\section*{Margin comments on the H/D ratio of a Si--H stretch}

\paragraph{The question.}
One of the silicon atoms around a vacancy in silicon carries a hydrogen atom, and the bond between them vibrates along its axis. Replacing H by D lowers the harmonic angular frequency from $\omega_H$ to $\omega_D$. How does $r=\omega_H/\omega_D$ respond, in sign and size, when one of the following is changed?
\begin{enumerate}
\item[(a)] The force constant of the bond rises by 2\,\%.
\item[(b)] The neighbour is $^{30}$Si instead of $^{28}$Si.
\item[(c)] The neighbour is tied to a rigid lattice by a spring.
\item[(d)] The ratio is taken between the $0\to1$ transitions of an anharmonic bond instead of between harmonic frequencies.
\end{enumerate}
Each change starts afresh from the base case below.

\paragraph{To ``the same bond''.}
In the Born--Oppenheimer approximation the potential energy contains no nuclear masses, so H and D share one force constant $k$. Let $u$ and $X$ be the displacements along the bond of the light atom (mass $m$) and of the neighbour. The neighbour, of mass $M$, responds as a free body of mass $M^*=\chi M$, with one $\chi$ for both isotopes:
\begin{equation}
m\ddot u=-k(u-X),\qquad M^*\ddot X=k(u-X).
\end{equation}
Dividing each equation by its mass and subtracting gives an equation for $u-X$ alone, with
\begin{equation}
\omega^2=k\left(\frac1m+\frac1{M^*}\right)=\frac km\left(1+\frac m{M^*}\right).
\label{eq:w}
\end{equation}
Hence
\begin{equation}
r=\sqrt{\frac{1/m_H+1/(\chi M)}{1/m_D+1/(\chi M)}}
=\sqrt{\frac{m_D}{m_H}}\,\sqrt{\frac{M^*+m_H}{M^*+m_D}} .
\label{eq:r}
\end{equation}

\paragraph{To ``below the square root of the mass ratio''.}
The recoil of the neighbour multiplies $\omega^2$ by $1+m/M^*$. This factor is larger for D, so recoil raises $\omega_D$ by the larger fraction and pulls $r$ below $\sqrt{m_D/m_H}$. As $M^*\to\infty$ the last root in \eqref{eq:r} tends to 1 from below. The approach is monotonic, because
\begin{equation}
\frac{d\ln r}{d\ln M^*}=\frac{M^*(m_D-m_H)}{2(M^*+m_H)(M^*+m_D)}>0 .
\label{eq:s}
\end{equation}

The base case has $m_H=1.00783$~amu, $m_D=2.01410$~amu and $M=27.9769$~amu, with an assumed $\chi=1$ and an assumed harmonic wavenumber of 2100~cm$^{-1}$ for H. Then $r=1.3897$, against $\sqrt{m_D/m_H}=1.4137$, and D lies at 1511.1~cm$^{-1}$. The logarithmic slope \eqref{eq:s} is 0.0162.

\paragraph{Change (a): a stiffer bond.}
\emph{Reasoning.} The constant $k$ multiplies both squared frequencies and cancels in $r$. The ratio stays put, while both lines and their separation grow by one common factor.

\emph{Calculation.} The factor is the square root of the ratio of new to old $k$. The H line rises by 20.9 cm$^{-1}$, the D line by 15.0 cm$^{-1}$, and their separation by 5.86 cm$^{-1}$. The change of $r$ is zero. A shift of the separation is therefore no sign of a changed $\chi$ in this model.

\paragraph{Change (b): a heavier neighbour.}
\emph{Reasoning.} A heavier neighbour recoils less, so both frequencies fall. The recoil term $1/M^*$ makes up the fraction $m/(M^*+m)$ of the bracket in \eqref{eq:w}, and this fraction is larger for D. The D frequency falls by the larger fraction, and $r$ rises.

\emph{Calculation.} With $M=29.9738$~amu and the same $\chi$, the H line falls by 2.43 cm$^{-1}$ and the D line by 3.38 cm$^{-1}$. The ratio becomes 1.3913, a rise of 0.11\,\%.

\paragraph{Change (c): a neighbour tied to the lattice.}
\emph{Reasoning.} Let a spring $K$ join the neighbour to a fixed point, with $\Omega^2=K/M$ and $k$ unchanged. For motion at frequency $\omega$,
\begin{equation}
-(M-K/\omega^2)\,\omega^2X=k(u-X),
\qquad
\chi(\omega)=1-\frac{\Omega^2}{\omega^2}.
\label{eq:chi}
\end{equation}
The restoring force opposes the inertia, so the neighbour acts as a lighter free body when $\omega>\Omega$. By \eqref{eq:s} a smaller common $\chi$ lowers $r$. In addition, D vibrates more slowly and so has a smaller $\chi$ than H, which raises $\omega_D$ further. Both effects lower $r$.

\emph{Calculation.} Let $\omega_0$ be the frequency without the tie. Eliminating $u$ and $X$ gives
\begin{equation}
\omega^4-(\omega_0^2+\Omega^2)\,\omega^2+\frac{M}{M+m}\,\omega_0^2\Omega^2=0 .
\end{equation}
At $\omega^2=\Omega^2$ the left side equals $-\Omega^2\omega_0^2m/(M+m)<0$, so the upper root lies above $\Omega^2$. Let $\Omega$ be well below $\omega_0$ for both isotopes. The bond stretch is then the upper root, which tends to $\omega_0^2$ as $\Omega\to0$:
\begin{equation}
\omega^2=\tfrac12\left[\omega_0^2+\Omega^2+\sqrt{(\omega_0^2+\Omega^2)^2-\frac{4M}{M+m}\,\omega_0^2\Omega^2}\,\right].
\end{equation}
For an assumed $\Omega$ equivalent to 300~cm$^{-1}$, the effective factors are $\chi_H=0.9796$ and $\chi_D=0.9607$. The ratio becomes 1.3883, a fall of 0.10\,\%. Using $\chi_H$ for both isotopes would give less than half of this fall; the difference between $\chi_H$ and $\chi_D$ supplies the rest.

\paragraph{Change (d): transitions instead of harmonic frequencies.}
\emph{Reasoning.} Let the neighbour be free again and let the bond follow a Morse potential of depth $U$, with the same curvature $k$ at its minimum. Its bound levels are
\begin{equation}
E_v=\hbar\omega\left(v+\tfrac12\right)-\frac{(\hbar\omega)^2}{4U}\left(v+\tfrac12\right)^2,
\end{equation}
so that
\begin{equation}
E_1-E_0=\hbar\omega\left(1-\frac{\hbar\omega}{2U}\right).
\end{equation}
The level $v=1$ is bound if $3\hbar\omega<4U$. The fractional lowering $\hbar\omega/(2U)$ is proportional to $\omega$, hence larger for H. The ratio of transitions lies below $r$.

\emph{Calculation.} With $y=\hbar\omega_H/(2U)$,
\begin{equation}
r_{01}=r\,\frac{1-y}{1-y/r}.
\end{equation}
An assumed depth of 4~eV gives $y=0.0325$ and $r_{01}=1.3768$, a fall of 0.93\,\%.

\paragraph{To ``$\chi$ follows from the measured ratio''.}
Solving \eqref{eq:r} for $\chi$ gives
\begin{equation}
\chi=\frac{r^2-1}{M\,(1/m_H-r^2/m_D)} .
\end{equation}
If $r_{01}$ from change (d) is inserted for $r$, the result is $\chi=0.626$, although the neighbour in that model is free and has $\chi=1$. The anharmonic shift has been booked as recoil. In this model the harmonic frequencies must be recovered from the transitions before $\chi$ is extracted.

$\chi$ is varied in the harmonic ratio \eqref{eq:r}, with $m_H$, $m_D$ and $M$ held at their base values; the horizontal line is $r_{01}$ from change (d), calculated for the free neighbour with $\chi=1$. The curve rises so gently that the small drop from $r=1.3897$ to $r_{01}=1.3768$ moves the value read off from the actual $\chi=1$ down to the apparent $\chi=0.626$.

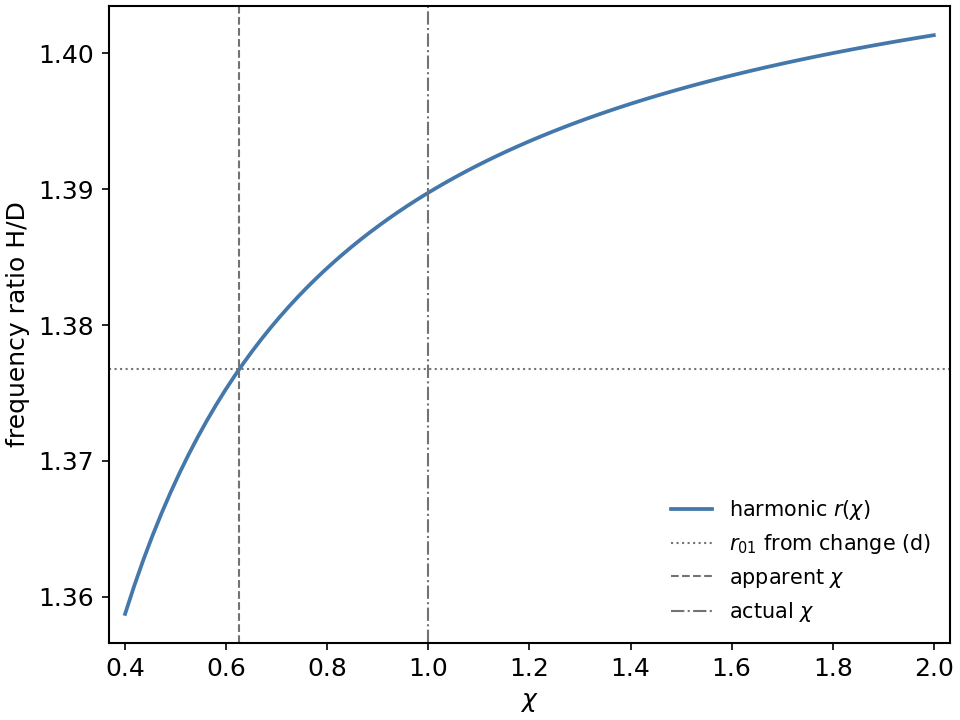

\paragraph{The answers side by side.}
\begin{center}
\begin{tabular}{lll}
Change & Sign for $r$ & Relative size \\
\hline
(a) stiffer bond & none & 0 \\
(b) $^{30}$Si neighbour & $+$ & 0.11\,\% \\
(c) tie to the lattice & $-$ & 0.10\,\% \\
(d) Morse transitions & $-$ & 0.93\,\%
\end{tabular}
\end{center}
With the assumed parameters, change (d) is more than five times as large as (b) or (c).